# Airy transmission of a metal–oxide–metal filter: a two-sheet model

Consider a filter above an image-sensor pixel: two identical thin metal films embedded in oxide, with an oxide spacer of thickness $d$ between them. Its transmittance has the Airy form

$$
\mathcal T=\frac{\mathcal T_{\max}}{1+F\sin^2(\delta/2)},\qquad F=\frac{4R}{(1-R)^2},\qquad \mathcal T_{\max}=\left(1-\frac{A}{1-R}\right)^2 .
$$

Here $R$, $T$ and $A=1-R-T$ are the reflectance, transmittance and absorptance of one film in oxide, and $\delta$ is the round-trip phase. A model with two unknown fields gives this result in closed form.

## 1. The model

Fields vary as $e^{-i\omega t}$, and light arrives at normal incidence along $x$. The oxide is lossless, has index $n$ and fills all space outside the films. Each film is replaced by a sheet of zero thickness with sheet conductivity $\sigma_s$, at $x=0$ and $x=d$. The incident field is $e^{ikx}$, with $k=2\pi n/\lambda$ and vacuum wavelength $\lambda$.

Maxwell's equations give

$$
E''+k^2E=-i\omega\mu_0\sigma_s\left[E_1\,\delta_D(x)+E_2\,\delta_D(x-d)\right],
$$

where $\delta_D$ is the Dirac delta function and $E_1,E_2$ are the fields at the sheets. A unit source at $x=0$ radiates the outgoing wave $e^{ik|x|}/(2ik)$. Define the normalized sheet admittance and the one-pass phase as

$$
y=\frac{\omega\mu_0\sigma_s}{k}=g+ib,\qquad \varphi=kd,\qquad g\ge 0,\; b>0 .
$$

Evaluating the total field at the two sheets gives two equations:

$$
\begin{pmatrix}1+\frac y2 & \frac y2e^{i\varphi}\\[2pt] \frac y2e^{i\varphi}&1+\frac y2\end{pmatrix}
\begin{pmatrix}E_1\\E_2\end{pmatrix}=
\begin{pmatrix}1\\e^{i\varphi}\end{pmatrix}.
$$

The solution for the second sheet is

$$
E_2=\frac{e^{i\varphi}}{(1+y/2)^2-(y/2)^2e^{2i\varphi}} .
$$

The wave beyond $x=d$ has amplitude $E_2$ at that sheet. The media on both sides are the same, so $\mathcal T=|E_2|^2$.

## 2. The same answer from multiple beams

For one sheet, the same method gives the amplitudes

$$
t=\frac{2}{2+y},\qquad r=-\frac{y}{2+y}.
$$

With $D=(2+g)^2+b^2$, the power coefficients are

$$
R=\frac{g^2+b^2}{D},\qquad T=\frac4D,\qquad A=\frac{4g}{D}.
$$

Since $1-R=4(1+g)/D>0$, the sum over beams with $0,1,2,\dots$ round trips converges:

$$
t^2e^{i\varphi}\sum_{p=0}^{\infty}\left(r^2e^{2i\varphi}\right)^p=\frac{t^2e^{i\varphi}}{1-r^2e^{2i\varphi}} .
$$

Inserting $r$ and $t$ reproduces $E_2$. Now write $r=\sqrt R\,e^{i\varphi_r}$ and $\delta=2\varphi+2\varphi_r$. The denominator obeys

$$
|1-Re^{i\delta}|^2=(1-R)^2+4R\sin^2(\delta/2).
$$

Dividing $T^2$ by this expression gives the Airy form, with $\mathcal T_{\max}=[T/(1-R)]^2$. Substituting $T=1-R-A$ gives the loss formula stated at the start.

The beam sum also holds for other identical mirrors that have the same $r$ and $t$ from both sides and the same medium outside and inside. At an angle $\theta_t$ in the oxide, the one-pass phase contains the normal component of the wavevector, so

$$
\delta=\frac{4\pi nd\cos\theta_t}{\lambda}+2\varphi_r ,
$$

with $r$ and $t$ taken at that angle and polarization.

## 3. What happens at a peak

At a peak, $r^2e^{2i\varphi}=R$, which means $e^{2i\varphi}=r^*/r$. Inserting this into the two-sheet solution gives

$$
E_1=\frac1{1+g},\qquad |E_2|=\frac1{1+g}.
$$

The reflected amplitude at the first sheet is $E_1-1=-g/(1+g)$. The absorbed fraction is $g(|E_1|^2+|E_2|^2)$. The incident power therefore divides as follows:

| Transmitted | Reflected | Absorbed |
|---|---|---|
| $1/(1+g)^2$ | $g^2/(1+g)^2$ | $2g/(1+g)^2$ |

The three fractions add to 1. The susceptance $b$ has dropped out: at fixed $g$, it changes $R$ and the peak position but leaves the peak height unchanged.

The mirror phase is $\varphi_r=\pi+\chi$, with

$$
\chi=\arctan\frac{2b}{g^2+2g+b^2}.
$$

The peaks therefore lie at the spacer thicknesses

$$
d_M=\frac{\lambda}{2n}\left(M-\frac{\chi}{\pi}\right),\qquad M=1,2,\dots
$$

Each is thinner than $M$ half-waves in the oxide, because $\chi>0$.

## 4. Finesse and free spectral range

Half of the peak height is reached at $\sin^2(\delta/2)=1/F$, which requires $F\ge1$. The full width in $\delta$ is $4\arcsin(1/\sqrt F)$, while adjacent peaks are $2\pi$ apart. Their ratio is the finesse:

$$
\mathcal F=\frac{\pi}{2\arcsin(1/\sqrt F)}\;\longrightarrow\;\frac{\pi\sqrt F}{2}=\frac{\pi\sqrt R}{1-R}\qquad(F\to\infty).
$$

Because $\arcsin z>z$ for $0<z\le1$, the limiting formula gives the larger value at finite $F$.

For a frequency scan at normal incidence, hold $r$ and $t$ fixed and let $n\nu$ vary linearly with frequency $\nu$. Its slope is the group index $n_g=d(n\nu)/d\nu$. Then $d\delta/d\nu=4\pi n_gd/c$, and the free spectral range is

$$
\Delta\nu=\frac{c}{2n_gd}.
$$

If the mirror phase varies with frequency, $2\,d\varphi_r/d\nu$ must be added to $d\delta/d\nu$.

## 5. Numbers

Take $\lambda=$ 550 nm and order $M=$ 10. The model parameters are assumed: $n=$ 1.5, $n_g=$ 1.55, $g=$ 0.1 and $b=$ 4.

1. One sheet has $R=$ 0.784, $T=$ 0.196 and $A=$ 0.0196.
2. The mirror phase offset is $\chi=$ 0.458 rad, so the spacer thickness is $d=$ 1807 nm.
3. The Airy coefficient is $F=$ 67.5.

The next table compares the numerical solution of the two-sheet equations with the general formulas.

| Quantity | Two-sheet equations | General formula |
|---|---|---|
| Peak $\mathcal T$ | 0.8264 | 0.8264 |
| Minimum $\mathcal T$, at $\delta=\pi$ modulo $2\pi$ | 0.01206 | 0.01206 |
| Finesse from the half-height width | 12.87 | 12.87 |

The limiting expression $\pi\sqrt R/(1-R)$ gives a finesse of 12.91.

At the peak, the filter absorbs a fraction 0.165 of the incident power, compared with 0.0196 for a single sheet. The direct beam alone would transmit $T^2=$ 0.0384; adding the later beams in phase raises this to 0.826.

In photon energy, the free spectral range is $h\Delta\nu=$ 221 meV. The full width at half maximum is $h\Delta\nu/\mathcal F=$ 17.2 meV.

## 6. The price of a sharper line

Doubling the sheet conductivity changes $y$ to $2y$. The spacer is then retuned to the new $\chi$.

| Sheet admittance | $R$ | $A$ | $\mathcal F$ | $\mathcal T_{\max}$ |
|---|---|---|---|---|
| $y$ | 0.784 | 0.0196 | 12.9 | 0.826 |
| $2y$ | 0.930 | 0.0116 | 43.4 | 0.694 |

The second filter has a higher finesse and a lower peak. Its single-sheet absorptance $A$ is smaller, but $1-R$ has fallen by a larger factor. The ratio $A/(1-R)=g/(1+g)$ has therefore risen, and this ratio sets the peak loss.

The round-trip phase $\delta$, measured from the peak, is varied in the plot of the Airy transmittance for the two filters, with the sheet admittances held at $y$ ($g=$ 0.1, $b=$ 4) and $2y$. Doubling the admittance makes the line narrower and lowers its top from 0.826 to 0.694.

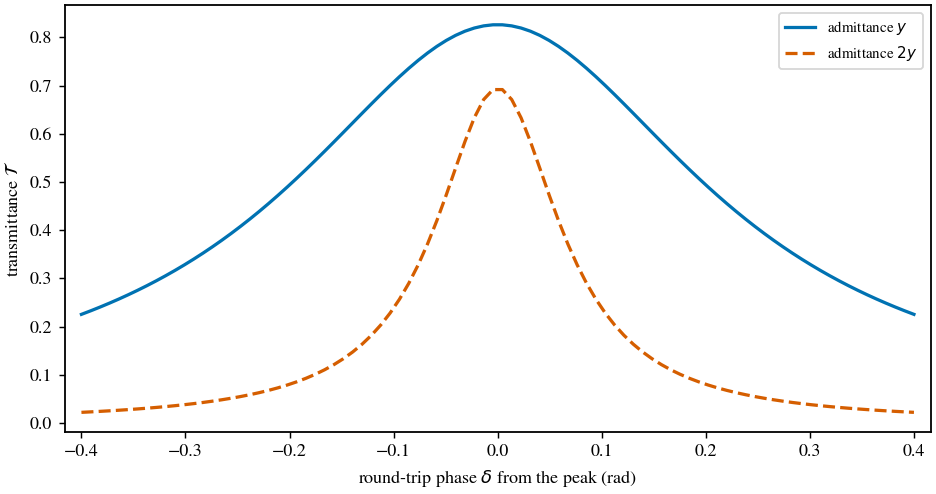

